Moment sum rules for Clebsch–Gordan coefficients and multiplets

CONVENTIONS AND STATEMENT

Two commuting angular momenta Ĵ₁ and Ĵ₂, with fixed integer or half-integer quantum numbers j₁ and j₂, are coupled to Ĵ = Ĵ₁ + Ĵ₂. Hats mark operators, and ħ = 1. The product space has two orthonormal bases, the uncoupled states |m₁ m₂⟩ and the coupled states |J M⟩. By the Clebsch–Gordan theorem, each J from |j₁ − j₂| to j₁ + j₂, in unit steps, occurs once.

The coefficients C = ⟨m₁ m₂|J M⟩ are real in the Condon–Shortley convention and vanish unless M = m₁ + m₂ and |M| ≤ J. Their relation to the 3j symbol is C² = (2J+1)(j₁ j₂ J; m₁ m₂ −M)². Normalisation of the two bases gives Σ_J C² = 1 at fixed m₁, m₂, and Σ_m₁ C² = 1 at fixed J, M. Thus C² is a probability distribution in either variable.

We abbreviate

  a = j₁(j₁+1),  b = j₂(j₂+1),  K = J(J+1),  N = (2j₁+1)(2j₂+1).

Since Ĵ² = Ĵ₁² + Ĵ₂² + 2Ĵ₁·Ĵ₂, the operator Ĵ₁·Ĵ₂ has, on the 2J+1 states of multiplet J, the eigenvalue

  x_J = (K − a − b)/2.   (1)

The four rules to be proved are

  Σ_J (2J+1) x_J = 0,   (2)

  Σ_J (2J+1) x_J² = Nab/3,   (3)

  Σ_J C² J(J+1) = a + b + 2m₁m₂,   (4)

  Σ_m₁ m₁ C² = g_J M,  with g_J = (1/2)(K + a − b)/K.   (5)

In (4), m₁ and m₂ are fixed. In (5), J and M are fixed, m₂ = M − m₁, and J > 0. For J = 0 the sum in (5) is zero.

ROUTE A: TRACES AND MATRIX ELEMENTS

The method is to evaluate one operator in both bases and equate the results.

A1. Traces of a single angular momentum.

Each component of Ĵ₁ is proportional to a commutator of the other two, so its trace over the 2j₁+1 states is zero. Now consider Tr(Ĵ₁k Ĵ₁l), where k and l label Cartesian axes. A rotation by π about axis k keeps Ĵ₁k and reverses Ĵ₁l for l ≠ k. A trace is unchanged by a unitary transformation, so this trace equals its own negative and vanishes.

A rotation that permutes the axes cyclically shows that the three traces with k = l are equal. Their sum is Tr Ĵ₁² = (2j₁+1)a. Hence

  Tr Ĵ₁k = 0,  Tr(Ĵ₁k Ĵ₁l) = δ_kl (2j₁+1)a/3,   (6)

and likewise for Ĵ₂ with j₂ and b.

A2. Rules (2) and (3).

In the coupled basis Ĵ₁·Ĵ₂ is diagonal, so the left sides of (2) and (3) are the traces of this operator and of its square. In the uncoupled basis the trace of a product of operators on the two factors is the product of their separate traces. With (6),

  Tr(Ĵ₁·Ĵ₂) = Σ_k Tr Ĵ₁k · Tr Ĵ₂k = 0,

  Tr[(Ĵ₁·Ĵ₂)²] = Σ_k Σ_l Tr(Ĵ₁k Ĵ₁l) · Tr(Ĵ₂k Ĵ₂l)
    = 3 · (2j₁+1)a/3 · (2j₂+1)b/3 = Nab/3.

These are (2) and (3).

A3. Rule (4).

Inserting the coupled basis into ⟨m₁ m₂|Ĵ²|m₁ m₂⟩ gives Σ_J C² J(J+1). With the ladder operators Ĵ± = Ĵx ± iĴy for each angular momentum,

  Ĵ² = a + b + 2Ĵ₁z Ĵ₂z + Ĵ₁₊Ĵ₂₋ + Ĵ₁₋Ĵ₂₊.

The last two terms change m₁ and have no diagonal element. The remaining terms give a + b + 2m₁m₂, which proves (4).

A4. Rule (5).

Inserting the uncoupled basis into ⟨J M|Ĵ₁z|J M⟩ gives Σ_m₁ m₁ C². Because Ĵ₂ commutes with Ĵ₁, the components of Ĵ₁ have the commutation relations of a vector operator with Ĵ. By the Wigner–Eckart theorem, its matrix elements within one multiplet vanish for J = 0, and for J > 0 they are proportional to those of Ĵ:

  ⟨J M′|Ĵ₁|J M⟩ = λ ⟨J M′|Ĵ|J M⟩,

with λ independent of M and M′. The operator Ĵ does not lead out of the multiplet, so ⟨J M|Ĵ·Ĵ₁|J M⟩ = λK. But Ĵ·Ĵ₁ = Ĵ₁² + Ĵ₁·Ĵ₂ has the value a + x_J there. Therefore λ = (a + x_J)/K, which equals g_J by (1). The z component gives (5).

ROUTE B: FINITE ROTATIONS AND CHARACTERS

The method is to turn the coupling into an identity between functions of rotation angles and to extract the moments by calculus.

B1. The product formula.

Take the rotation exp(−iφĴz) exp(−iβĴy). Its diagonal elements in a multiplet j are f(j,m) = exp(−imφ) d(j,m). Wigner's formula for the rotation matrix gives

  d(j,m) = Σ_n (−1)ⁿ B(j+m,n) B(j−m,n) [cos(β/2)]^(2j−2n) [sin(β/2)]^(2n),   (7)

where B denotes the binomial coefficient and n runs from 0 to j − |m|. On the product space the rotation acts on each factor separately, and it also maps each multiplet J into itself. Its diagonal element in |m₁ m₂⟩ can therefore be written in two ways:

  f(j₁,m₁) f(j₂,m₂) = Σ_J C² f(J,M).   (8)

B2. Rule (4).

Through order β², the terms n = 0 and n = 1 of (7) contribute 1 − jβ²/4 and −(j² − m²)β²/4. Thus

  d(j,m) = 1 − [j(j+1) − m²]β²/4 + O(β⁴).

Set φ = 0 in (8) and compare the coefficients of β²:

  a − m₁² + b − m₂² = Σ_J C² (K − M²).

Since Σ_J C² = 1 and M² − m₁² − m₂² = 2m₁m₂, this is (4).

B3. The characters.

The character χ_j = Σ_m f(j,m) is the trace of the rotation matrix, so it is a function of the total rotation angle ω and is independent of the axis. Quantising along that axis gives a geometric series:

  χ_j(ω) = Σ_m exp(−imω) = sin[(j + 1/2)ω]/s,  s = sin(ω/2).

The case j = 1/2 fixes the angle through cos(ω/2) = cos(φ/2) cos(β/2). Expanding the two sines gives

  χ_j = (2j+1)[1 − j(j+1)ω²/6] + O(ω⁴).   (9)

Let primes denote d/dω. The function u = sχ_j obeys u″ = −(j + 1/2)²u, and s″ = −s/4. Since s²χ_j′ = su′ − us′, whose derivative is su″ − us″,

  (s²χ_j′)′ = −j(j+1) s²χ_j.   (10)

Write p and q for the characters of j₁ and j₂. Summing (8) over m₁ and m₂, with Σ_m₁ C² = 1, gives

  pq = Σ_J χ_J.   (11)

B4. Rules (2) and (3).

Differentiate (11), multiply by s² and differentiate again. By (10), after division by s²,

  −(a + b)pq + 2p′q′ = −Σ_J K χ_J.

Replacing pq by (11) and using (1) leaves

  p′q′ = −Σ_J x_J χ_J.   (12)

By (9), the left side is Nabω²/9 + O(ω⁴). It has no constant term, so the constant term on the right vanishes, which is (2). The coefficients of ω² give

  Σ_J (2J+1) x_J K = 2Nab/3.

Substitute K = 2x_J + a + b. The part with a + b drops out by (2), and division by 2 gives (3).

The three terms −x_J χ_J of (12), plotted against ω for j₁ = j₂ = 1, start at 2, 3 and -5 and so cancel at ω = 0, which is rule (2). Their sum p′q′ rises from zero along the parabola Nabω²/9, whose coefficient fixes the second moment (3), and falls below it at larger angles.

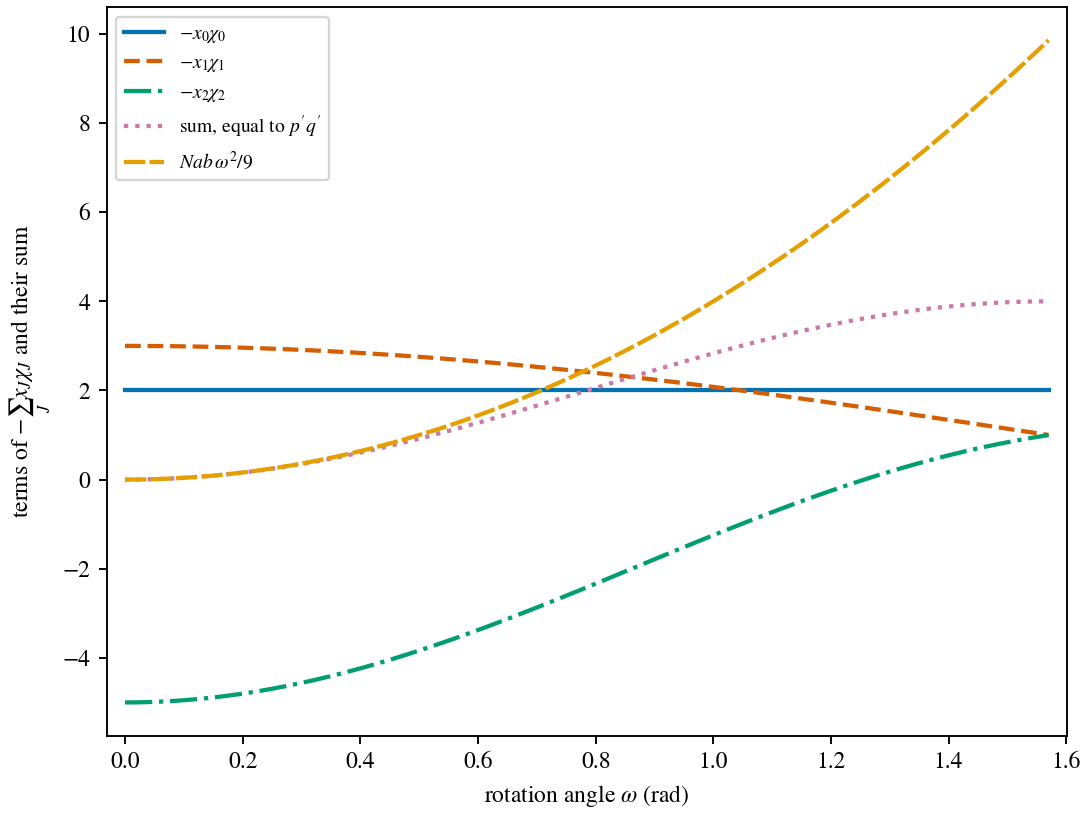

B5. An expansion of p′q.

Equations (10), (11) and (12) give

  (s²p′q)′ = s²(−a pq + p′q′) = −s² Σ_J (a + x_J) χ_J.

A term J = 0 requires j₁ = j₂, and then a + x₀ = 0, so it contributes nothing. For J > 0, (10) turns each term into g_J (s²χ_J′)′, because (a + x_J)/K = g_J. Integrate from ω = 0, where s vanishes, and divide by s²:

  p′q = Σ_(J>0) g_J χ_J′.   (13)

B6. Rule (5).

Call the sum in (5) μ(J,M), and take 0 < φ < π and 0 < β < π, where ω is a differentiable function of φ. Since m f(j,m) = i ∂f(j,m)/∂φ,

  Σ_m m f(j,m) = i (∂ω/∂φ) χ_j′.   (14)

Multiply (8) by m₁ and sum over m₁ and m₂. By (14) the left side becomes i(∂ω/∂φ)p′q. Insert (13) and apply (14) to each J:

  Σ_(J>0) Σ_M g_J M f(J,M) = Σ_J Σ_M μ(J,M) f(J,M).

The functions f(J,M) are linearly independent. Different M are separated by the factor exp(−iMφ). At fixed M, (7) is [cos(β/2)]^(2|M|) times a polynomial in sin²(β/2). Its degree is J − |M|, because all terms contribute to that power with the same sign, and polynomials of different degrees are independent. Comparing coefficients gives μ = g_J M for J > 0 and μ = 0 for J = 0, which proves (5).

WHAT EACH ROUTE ASSUMES

Both routes assume fixed j₁ and j₂, the complete product space, and orthonormal bases with each allowed J occurring once. The sums must run over their full ranges. Neither route uses a Hamiltonian. With complex phases, both hold with |C|² in place of C².

Route A uses the commutation relations and the finite dimension of the space, which makes the trace of a commutator zero. Rule (5) needs, in addition, the Wigner–Eckart theorem, whose condition is that Ĵ₁ is a vector operator with respect to Ĵ. The proportionality to M comes from that theorem.

Route B uses the product action of finite rotations, Wigner's formula (7) and the independence of the character from the rotation axis. It needs neither the traces (6) nor the Wigner–Eckart theorem. Here x_J enters as the number defined by (1), and the proportionality to M comes from the derivative in (14).

THE CENTRE OF GRAVITY OF THE O I 2p⁴ ³P TERM

Model this term of neutral oxygen as an isolated space of nine states with j₁ = L = 1 and j₂ = S = 1. Assume the Hamiltonian Ĥ = T + A Ĵ₁·Ĵ₂, where T is the term energy without spin–orbit coupling and A is a constant. Energies are expressed as wavenumbers.

The levels are E_J = T + A x_J. For J = 0, 1, 2, equation (1) gives x_J = -2, -1, 1, with weights 1, 3, 5. By (2), the centre of gravity is

  Ē = (E₀ + 3E₁ + 5E₂)/9 = T,

whatever the value of A. By (3), with a = b = 2, the weighted variance is

  σ² = Σ_J (2J+1)(E_J − Ē)²/9 = 4A²/3.

Take an assumed A = −80 cm⁻¹; the following numbers belong to this model. The level J = 2 is lowest, with J = 1 at 160 cm⁻¹ and J = 0 at 240 cm⁻¹ above it. The centre of gravity lies −A = 80 cm⁻¹ above the lowest level, and σ = 92.4 cm⁻¹.

Rule (4) gives the mean energy of an uncoupled state as T + A m₁m₂. For m₁ = 1, m₂ = −1, the weights C² of J = 0, 1, 2 are 1/3, 1/2, 1/6, and the mean energy lies 80 cm⁻¹ above the centre of gravity. Rule (5) gives g₁ = g₂ = 1/2, so in both of these levels the orbital and spin projections each have the mean value M/2.